# Inferring hopping and repulsion from a two-particle cumulant

**The system.** A symmetric silicon surface dimer is modelled by two electrons in two dangling-bond orbitals $l$ and $r$. The Hamiltonian has a hopping energy $\tau$ and an on-site repulsion $U$, both real and unknown:

$$H=-\tau\sum_\sigma\left(l_\sigma^\dagger r_\sigma+r_\sigma^\dagger l_\sigma\right)+U\left(n_{l\alpha}n_{l\beta}+n_{r\alpha}n_{r\beta}\right).$$

Let $g=(l+r)/\sqrt2$ be the bonding and $u=(l-r)/\sqrt2$ the antibonding orbital. Two identical dimers, A and B, do not interact, and their joint state is an antisymmetrized product of their ground states.

**The data.** These values were made for the exercise and rounded as a calculation's output would be. Energies are measured from the determinant with both $g$ orbitals doubly occupied.

| Quantity | Value | Rounding half-width |
|---|---:|---:|
| $\mathrm{Tr}\,\lambda$ for A and B together | −0.780 | 0.0005 |
| Energy $E_{AB}$ of both dimers, in eV | −0.561 | 0.0005 |
| $L=\lambda^{g\alpha\,g\beta}_{u\alpha\,u\beta}$ on dimer A | −0.312 | 0.0005 |

The output also states that $g$ is more occupied than $u$ on each dimer. The task is to find $\tau$ and $U$ with their error bounds.

## Step 1: What does the trace measure?

Indices run over spin orbitals, and

$$\gamma^p_r=\langle a_p^\dagger a_r\rangle,\qquad \Gamma^{pq}_{rs}=\langle a_p^\dagger a_q^\dagger a_s a_r\rangle.$$

The cumulant $\lambda$ is defined by

$$\Gamma^{pq}_{rs}=\gamma^p_r\gamma^q_s-\gamma^p_s\gamma^q_r+\lambda^{pq}_{rs}.$$

**Predict:** in a state with exactly $N$ electrons, what remains of $\lambda$ after setting $s=q$ and summing over $q$?

The operator $\sum_q a_q^\dagger a_q$ acts after $a_r$ has removed one electron, so it gives $N-1$. Hence $\sum_q\Gamma^{pq}_{rq}=(N-1)\gamma^p_r$. The two products of $\gamma$ give $N\gamma^p_r-(\gamma^2)^p_r$. Subtraction leaves

$$\sum_q\lambda^{pq}_{rq}=(\gamma^2-\gamma)^p_r,\qquad \mathrm{Tr}\,\lambda=\sum_{pq}\lambda^{pq}_{pq}=-\sum_k n_k(1-n_k),$$

where $n_k$ are the eigenvalues of $\gamma$, the natural spin-orbital occupations.

## Step 2: How do we get from two dimers to one?

**Predict:** may the trace of $\lambda$ be halved? May the trace of $\Gamma$?

Introduce sources $\eta_p,\bar\eta_p$ that anticommute with one another and with all electron operators, and define

$$G=\left\langle \exp\Big(\sum_p a_p^\dagger\eta_p\Big)\exp\Big(\sum_p\bar\eta_p a_p\Big)\right\rangle.$$

The part of $\ln G$ with two $\eta$ and two $\bar\eta$ is $\frac14\sum\lambda^{pq}_{rs}\,\eta_p\bar\eta_r\eta_q\bar\eta_s$. The dimers have disjoint orbitals and definite electron numbers, so $G=G_AG_B$ and $\ln G=\ln G_A+\ln G_B$. The cumulant is therefore additive.

An element of $\Gamma$ shows the difference. For natural spin orbitals $a$ on A and $b$ on B, $\Gamma^{ab}_{ab}=n_an_b$. The product term in the definition of $\lambda$ removes this value, so $\lambda^{ab}_{ab}=0$. Since $\mathrm{Tr}\,\Gamma=N(N-1)$, the trace of $\Gamma$ for the pair exceeds the sum of the separate traces by $2N_AN_B$.

Thus we may halve the cumulant trace. The energy may be halved too, because the dimers do not interact. Per dimer,

$$D=-\tfrac12\mathrm{Tr}\,\lambda_{AB},\qquad \varepsilon=-\tfrac12E_{AB},$$

which gives $D=$ 0.390 and $\varepsilon=$ 0.2805 eV.

## Step 3: Does $D$ fix the wavefunction?

The ground state lies in the space of $|g^2\rangle=g_\alpha^\dagger g_\beta^\dagger|0\rangle$ and $|u^2\rangle=u_\alpha^\dagger u_\beta^\dagger|0\rangle$, taken as a premise of the model. Write it with real coefficients as

$$|\Psi\rangle=c_g|g^2\rangle+c_u|u^2\rangle,\qquad c_u^2=w,\quad c_g^2=1-w.$$

The determinants differ in two spin orbitals, so $\gamma$ is diagonal. Its occupations are $1-w$ twice and $w$ twice, and

$$D=4w(1-w).$$

**Predict:** how many values of $w$ fit one value of $D$ between 0 and 1?

Two do: exchanging $w$ and $1-w$ leaves $D$ unchanged. The reported order of occupations selects $w<1/2$. With $s=\sqrt{1-D}$,

$$w=\frac{1-s}{2}.$$

The data give $w=$ 0.1095.

The element $L$ supplies the relative sign. Since $\gamma^{g\sigma}_{u\sigma'}=0$, it equals the corresponding element of $\Gamma$:

$$L=c_gc_u,\qquad |L|=\frac{\sqrt D}{2}.$$

The trace predicts $|L|=$ 0.3122, which agrees with the table within the rounding half-width of $L$. The negative sign of $L$ means that $c_u/c_g<0$.

## Step 4: Which parameters produce this state?

The determinant $|g^2\rangle$ has energy $-2\tau+U/2$, and $|u^2\rangle$ has $2\tau+U/2$. Their coupling is $U/2$. Measured from the energy of $|g^2\rangle$, the Hamiltonian matrix is

$$\begin{pmatrix}0&U/2\\U/2&4\tau\end{pmatrix}.$$

**Predict:** which row of the eigenvalue equation gives $U$ without involving $\tau$?

The first row reads $(U/2)c_u=-\varepsilon c_g$. Because $c_g/c_u$ is negative, $U$ is positive:

$$U=2\varepsilon\sqrt{\frac{1-w}{w}}=2\varepsilon\sqrt{\frac{1+s}{1-s}}.$$

The second row, $(U/2)c_g+4\tau c_u=-\varepsilon c_u$, then gives

$$4\tau=\varepsilon\left(\frac{1-w}{w}-1\right),\qquad \tau=\frac{\varepsilon s}{2(1-s)}.$$

The matrix has determinant $-U^2/4<0$, so its one negative eigenvalue, $-\varepsilon$, is the lower one, as a ground state requires.

## Step 5: How do data errors carry through?

Halving the pair data also halves their rounding half-widths. Call the results $\delta D$ and $\delta\varepsilon$.

**Predict:** if $D$ is too large, are $\tau$ and $U$ too large or too small?

From $s^2=1-D$ follows $ds=-dD/(2s)$. Taking logarithms of the two results and differentiating gives

$$\frac{d\tau}{\tau}=\frac{d\varepsilon}{\varepsilon}-\frac{dD}{2s^2(1-s)},\qquad
\frac{dU}{U}=\frac{d\varepsilon}{\varepsilon}-\frac{dD}{2sD}.$$

Both parameters come out too small when $D$ is too large. The worst case pairs errors of opposite sign in $\varepsilon$ and $D$. To first order, the bounds are

$$\frac{\delta\tau}{\tau}=\frac{\delta\varepsilon}{\varepsilon}+\frac{\delta D}{2s^2(1-s)},\qquad
\frac{\delta U}{U}=\frac{\delta\varepsilon}{\varepsilon}+\frac{\delta D}{2sD}.$$

The inferred model parameters are:

| Parameter | Value in meV | Error bound in meV |
|---|---:|---:|
| $\tau$ | 500.2 | 0.9 |
| $U$ | 1599.9 | 2.1 |

**Last prediction:** which datum controls the error of $U/\tau$?

The energy cancels from the ratio:

$$\frac U\tau=4\sqrt{\frac{D}{1-D}},\qquad
\frac{\delta(U/\tau)}{U/\tau}=\frac{\delta D}{2D(1-D)}.$$

With the signs of $\tau$ and $U$ fixed by the order of occupations and the sign of $L$, the cumulant trace gives $U/\tau=$ 3.198 with an error bound of 0.002. Treating the errors of $\tau$ and $U$ as independent would miss this cancellation, because both parameters inherit the same error in $\varepsilon$.

For which values of $D$ does rounded data determine the parameters best? The plot shows the first-order relative error bounds of $\tau$, $U$ and $U/\tau$ against $D$, with $\varepsilon=$ 0.2805 eV, $\delta\varepsilon=$ 2.5 × 10⁻⁴ eV and $\delta D=$ 2.5 × 10⁻⁴ held fixed. Each bound is smallest at an intermediate $D$ and rises toward both ends; at the value from the data, marked by the vertical line, the ratio has the smallest bound of the three.

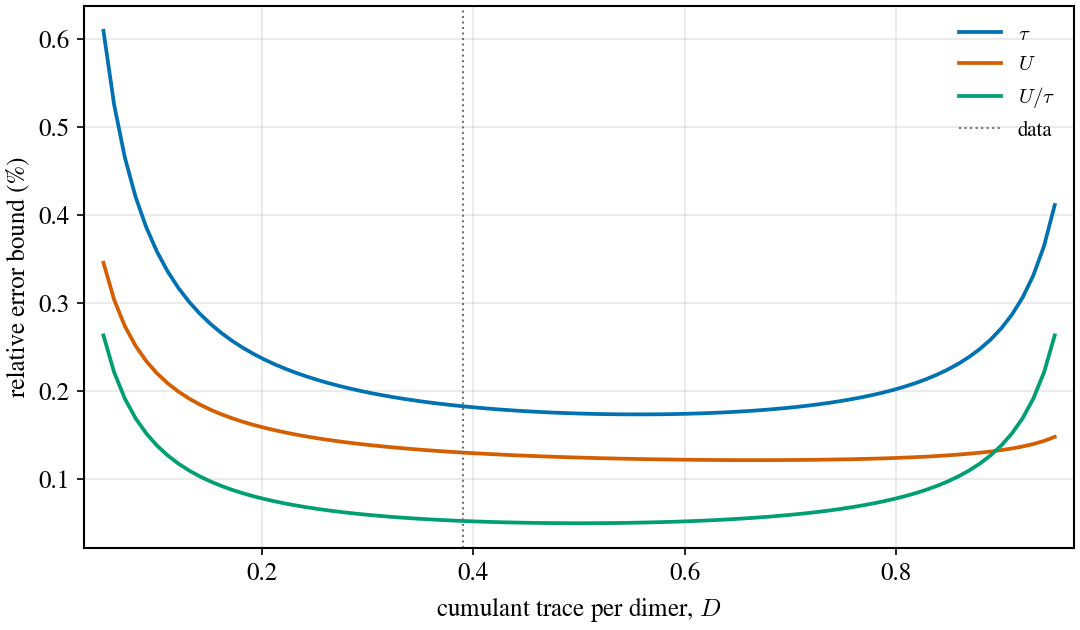

